# Sampling error of the 5 percent threshold-voltage quantile of a TiN-gate SOI transistor

## Problem

A statistical device simulation generates $n$ independent realisations of a silicon-on-insulator (SOI) transistor with a TiN gate and records the threshold voltage $V$ of each. The transistor is a model system: its parameters are assumed, and the numerical results belong to the model.

- The gate has an assumed length $L$ = 20 nm and an assumed width $B$ = 30 nm. It is tiled by $N=LB/a^2$ square grains of assumed side $a$ = 10 nm.
- Each grain independently takes the lower of two work functions with an assumed probability $w$ = 0.4. The two work functions differ by an assumed $\Delta W$ = 0.2 eV.
- A change of the area-averaged work function shifts the threshold by that change divided by the elementary charge $q$. With all grains at the higher work function and no other fluctuation, the threshold has the assumed value $V_0$ = 450 mV.
- All other sources of variability add an independent Gaussian term with zero mean and an assumed standard deviation $s$ = 20 mV.

Let $F(v)=P(V\le v)$ be the distribution function of the threshold and $f=F'$ its density. The $p$-quantile $v_p$ solves $F(v_p)=p$. With the simulated thresholds sorted as $V_{(1)}\le\dots\le V_{(n)}$, the empirical quantile is defined as

$$\hat v_p=V_{(k)},\qquad k=\lceil np\rceil ,$$

where $\lceil y\rceil$ is the smallest integer not below $y$. Take $p$ = 0.05.

(a) Find $v_p$ and $f(v_p)$.

(b) Derive the asymptotic standard error of $\hat v_p$. Evaluate it for $n$ = 1000 and compare it with the standard error of the sample mean.

(c) Find the number of devices that brings the asymptotic standard error down to $\varepsilon$ = 1 mV.

(d) Find the bias and the standard deviation of $\hat v_p$ from its finite-sample distribution for $n$ = 20, 100 and 1000.

(e) For $n$ = 1000, find the probability that $v_p$ lies between the sorted values of ranks $r$ = 37 and $\ell$ = 65.

## Result

Let the $n$ thresholds be independent with a common distribution function $F$, let $0<p<1$ be fixed, and let $F$ be differentiable at $v_p$ with $f(v_p)>0$. As $n\to\infty$, the ratio $(\hat v_p-v_p)/\sigma_n$ tends in distribution to a standard normal variable, where

$$\sigma_n=\frac{1}{f(v_p)}\sqrt{\frac{p(1-p)}{n}} .\tag{1}$$

The scale $\sigma_n$ is the asymptotic standard error. The error bound of the normal approximation used in the proof is small when many samples are expected beyond the quantile. That count is $np$ in the lower tail, which is the case here, and $n(1-p)$ in the upper tail.

The answers for the model are as follows.

(a) The quantile is $v_p$ = 294.7 mV, and the density there is $f(v_p)$ = 2.26 V$^{-1}$.

(b) The asymptotic standard error is 3.05 mV, which is 2.15 times the standard error of the mean.

(c) About 9280 devices are needed.

(d) In order of increasing $n$, the biases are −9.67, −1.90 and −0.189 mV. The standard deviations are 23.2, 9.82 and 3.05 mV.

(e) The probability is 95.8 percent.

## Solution

### 1. Threshold distribution and its quantile

The gate holds $N$ = 6 grains. Switching one grain to the lower work function lowers the area average by $\Delta W/N$. It therefore lowers the threshold by $\Delta=\Delta W/(qN)$ = 33.3 mV. If $J$ grains have the lower work function,

$$V=V_0-J\Delta+sZ ,$$

where $Z$ is a standard normal variable independent of $J$. Since the grains are independent, $J$ takes the value $j$ with the binomial probability

$$P_j=\binom Nj w^j(1-w)^{N-j}.$$

The mean and the variance of $J$ are $Nw$ and $Nw(1-w)$, and the variances of independent terms add. The mean and variance of the threshold are thus

$$\mu=V_0-Nw\Delta,\qquad \sigma_V^2=Nw(1-w)\Delta^2+s^2 ,$$

which gives $\mu$ = 370.0 mV and $\sigma_V$ = 44.7 mV.

Write $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ for the standard normal density and $\Phi$ for its distribution function. At fixed $J=j$ the threshold is Gaussian with centre $V_0-j\Delta$ and standard deviation $s$. Summing over $j$ gives

$$F(v)=\sum_{j=0}^{N}P_j\,\Phi(z_j),\qquad f(v)=\frac1s\sum_{j=0}^{N}P_j\,\varphi(z_j),\qquad z_j=\frac{v-V_0+j\Delta}{s}.\tag{2}$$

The density is continuous and positive at every $v$. Hence $F$ increases strictly, the equation $F(v_p)=p$ has a single root, and the premises of (1) are met. Solving numerically gives $v_p$ = 294.7 mV. The terms of (2) at this voltage are:

| $j$ | $P_j$ | $V_0-j\Delta$ (mV) | $z_j$ | $P_j\Phi(z_j)$ | $P_j\varphi(z_j)/s$ (V$^{-1}$) |
|---|---|---|---|---|---|
| 6 | 0.00410 | 250.0 | 2.235 | 0.00404 | 0.00672 |
| 5 | 0.0369 | 283.3 | 0.568 | 0.0264 | 0.626 |
| 4 | 0.138 | 316.7 | -1.098 | 0.0188 | 1.51 |
| 3 | 0.276 | 350.0 | -2.765 | 7.87 × 10⁻⁴ | 0.121 |
| 0 to 2 together | 0.544 | – | – | 1.5 × 10⁻⁶ | 3.4 × 10⁻⁴ |

The fifth column sums to $p$. The last column sums to $f(v_p)$ = 2.26 V$^{-1}$, which completes part (a).

### 2. Proof of the limit law

Let $M(v)$ be the number of simulated thresholds at or below $v$. It is a sum of $n$ independent indicator variables, each equal to 1 with probability $u=F(v)$ and to 0 otherwise. It is therefore binomial, with mean $nu$ and variance $nu(1-u)$. The $k$th smallest threshold lies at or below $v$ if and only if at least $k$ thresholds do:

$$P\big(V_{(k)}\le v\big)=P\big(M(v)\ge k\big)=\sum_{m=k}^{n}\binom nm u^m(1-u)^{n-m}.\tag{3}$$

Fix a voltage $t$ and evaluate (3) at $v=v_p+t/\sqrt n$. Differentiability of $F$ at $v_p$ gives

$$u_n=F\!\left(v_p+\frac{t}{\sqrt n}\right)=p+\frac{f(v_p)\,t}{\sqrt n}+o\big(n^{-1/2}\big).$$

Standardise both the count and the rank:

$$Y_n=\frac{M-nu_n}{\sqrt{nu_n(1-u_n)}},\qquad y_n=\frac{k-nu_n}{\sqrt{nu_n(1-u_n)}} .$$

Equation (3) then reads

$$P\big(\sqrt n\,(\hat v_p-v_p)\le t\big)=P(Y_n\ge y_n).$$

Because $0\le k-np<1$, the numerator of $y_n$ is $-\sqrt n\,f(v_p)\,t+o(\sqrt n)$. The denominator divided by $\sqrt n$ tends to $\sqrt{p(1-p)}$. Therefore

$$\lim_{n\to\infty}y_n=-\frac{f(v_p)\,t}{\sqrt{p(1-p)}} .\tag{4}$$

The distribution of $Y_n$ follows from the Berry–Esseen theorem. It applies to a sum of $n$ independent, identically distributed terms with variance $\tau^2>0$ and finite third absolute central moment $\rho$. It states that the distribution function of the standardised sum differs from $\Phi$ by at most $C\rho/(\tau^3\sqrt n)$, where the constant $C$ depends neither on $n$ nor on the distribution of the terms. For an indicator variable,

$$\tau^2=u(1-u),\qquad \rho=u(1-u)^3+(1-u)u^3 .$$

Using $1-\Phi(y)=\Phi(-y)$, we obtain

$$\big|P(Y_n\ge y_n)-\Phi(-y_n)\big|\le C\,\frac{u_n^2+(1-u_n)^2}{\sqrt{n\,u_n(1-u_n)}} .\tag{5}$$

The right side tends to zero because $u_n\to p$ and $0<p<1$. Combining (4) and (5) with the continuity of $\Phi$ gives

$$\lim_{n\to\infty}P\big(\sqrt n\,(\hat v_p-v_p)\le t\big)=\Phi\!\left(\frac{f(v_p)\,t}{\sqrt{p(1-p)}}\right).$$

The choice $t=z\sqrt{p(1-p)}/f(v_p)$ turns this into $P(\hat v_p-v_p\le z\sigma_n)\to\Phi(z)$ for every real $z$, with $\sigma_n$ given by (1). This proves the limit law.

The numerator of the fraction in (5) lies between 1/2 and 1. With $u_n$ near $p$, the bound is therefore small when $np(1-p)$ is large. This product lies between one half of the smaller of $np$ and $n(1-p)$ and the whole of it. The bound is thus controlled by the expected number of samples on the less populated side of $v_p$, as stated in the result.

### 3. Standard error and sample size

In (1), the factor $\sqrt{p(1-p)/n}$ is the standard deviation of the pure number $M(v_p)/n$, the fraction of samples at or below the quantile. Division by the slope $f(v_p)$, in V$^{-1}$, converts it into a voltage.

For $n$ = 1000 the rank is $k$ = 50, and the standard deviation of the fraction is 0.00689. Hence

$\sigma_n$ = 0.00689 / (2.26 V$^{-1}$) = **3.05 mV**.

The mean of the same $n$ independent thresholds has the standard error $\sigma_V/\sqrt n$ = 1.41 mV. The ratio of the two errors,

$$\frac{\sigma_n}{\sigma_V/\sqrt n}=\frac{\sqrt{p(1-p)}}{\sigma_V\,f(v_p)},$$

does not depend on $n$ and equals 2.15. This completes part (b).

For part (c), solving $\sigma_n\le\varepsilon$ for $n$ gives

$$n\ge\frac{p(1-p)}{\big[f(v_p)\,\varepsilon\big]^2}.\tag{6}$$

Here $p(1-p)$ = 0.0475, and the product of 2.26 V$^{-1}$ and 1 mV is the pure number 0.00226. The requirement is about **9280 devices**, of which about 460 are expected below $v_p$. By (6), halving $\varepsilon$ multiplies the requirement by four.

### 4. Finite samples

Equation (3) holds at every $n$, so its derivative gives the finite-sample density of $\hat v_p$. Define

$$T_m(u)=m\binom nm u^{m-1}(1-u)^{n-m}\quad(1\le m\le n),\qquad T_{n+1}=0 .$$

Since $(n-m)\binom nm=(m+1)\binom n{m+1}$, the derivative of the $m$th term of (3) with respect to $u$ is $T_m-T_{m+1}$. The sum telescopes to $T_k(u)$. By the chain rule the density of $\hat v_p$ is

$$g(v)=k\binom nk F(v)^{k-1}\big[1-F(v)\big]^{n-k}f(v).\tag{7}$$

The variable $U=F(\hat v_p)$ is the fraction of the whole device population that lies below the estimate. Its density is $T_k(u)$ on $0<u<1$. Euler's beta integral gives its first two moments:

$$E[U]=\frac{k}{n+1},\qquad E[U^2]=\frac{k(k+1)}{(n+1)(n+2)} .\tag{8}$$

The relative spread of this fraction is therefore

$$\delta=\frac{\sqrt{E[U^2]-E[U]^2}}{E[U]}=\sqrt{\frac{n+1-k}{k\,(n+2)}} .\tag{9}$$

For $k=np$ and large $n$, this approaches $\sqrt{(1-p)/(np)}$. In the lower tail, a small relative spread thus requires a large count $np$.

The bias $b_n$ and the standard deviation $D_n$ of the estimate follow from (7):

$$b_n=\int_{-\infty}^{\infty}(v-v_p)\,g(v)\,dv,\qquad D_n^2=\int_{-\infty}^{\infty}(v-v_p)^2g(v)\,dv-b_n^2 .$$

The root-mean-square (rms) error is $\sqrt{D_n^2+b_n^2}$. Numerical integration with $F$ and $f$ from (2) answers part (d):

| $n$ | $k$ | $\delta$ | $\sigma_n$ (mV) | $D_n$ (mV) | $b_n$ (mV) | rms error (mV) |
|---|---|---|---|---|---|---|
| 20 | 1 | 0.953 | 21.5 | 23.2 | −9.67 | 25.1 |
| 100 | 5 | 0.434 | 9.64 | 9.82 | −1.90 | 10.0 |
| 1000 | 50 | 0.138 | 3.05 | 3.05 | −0.189 | 3.06 |

The bias is negative in all three rows, and its magnitude relative to $\sigma_n$ falls from row to row. At $n$ = 1000 the standard deviation agrees with (1) to within 1 percent.

The finite-sample density (7) is compared with the normal limit in the figure, for $p$ = 0.05 and with each error measured in units of its own $\sigma_n$. At $n$ = 20 the density is skewed, with a long tail towards low thresholds that goes with the negative bias. The asymmetry is weaker at $n$ = 100, and at $n$ = 1000 the curve lies close to the standard normal density.

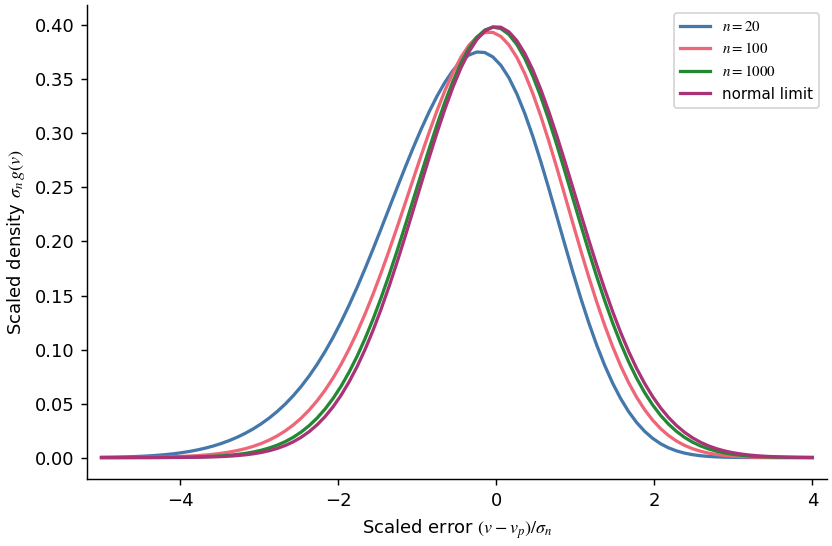

At $n$ = 20 the estimate is the smallest threshold of the sample, and its rms error exceeds $\sigma_n$ by 17 percent. A sample of this size contains no device at or below $v_p$ with probability $(1-p)^n$ = 0.358.

### 5. An interval that needs no density

The event $V_{(r)}\le v_p$ means $M(v_p)\ge r$, and the event $v_p<V_{(\ell)}$ means $M(v_p)\le\ell-1$. The count $M(v_p)$ is binomial with success probability $F(v_p)=p$. Hence

$$P\big(V_{(r)}\le v_p<V_{(\ell)}\big)=\sum_{m=r}^{\ell-1}\binom nm p^m(1-p)^{n-m}.\tag{10}$$

The density does not appear in (10), which holds at every $n$ for independent samples from any continuous $F$.

For $n$ = 1000, $r$ = 37 and $\ell$ = 65, the sum is **95.8 percent**, which answers part (e). The interval lies wholly above $v_p$ when $M(v_p)<r$, with probability 2.12 percent. It lies wholly below $v_p$ when $M(v_p)\ge\ell$, with probability 2.07 percent.

By the first moment in (8), applied to both ranks, the interval contains on average the fraction $(\ell-r)/(n+1)$ of the device population. With $F$ replaced by its tangent at $v_p$, this fraction corresponds to the voltage width

$$\frac{\ell-r}{(n+1)\,f(v_p)},$$

which is 12.4 mV. The limit law assigns the probability (10) to the interval $\hat v_p\pm z\sigma_n$ when $2\Phi(z)-1$ equals that probability, that is, for $z$ = 2.03. This interval has the width $2z\sigma_n$ = 12.4 mV, so the two widths agree to within 2 percent.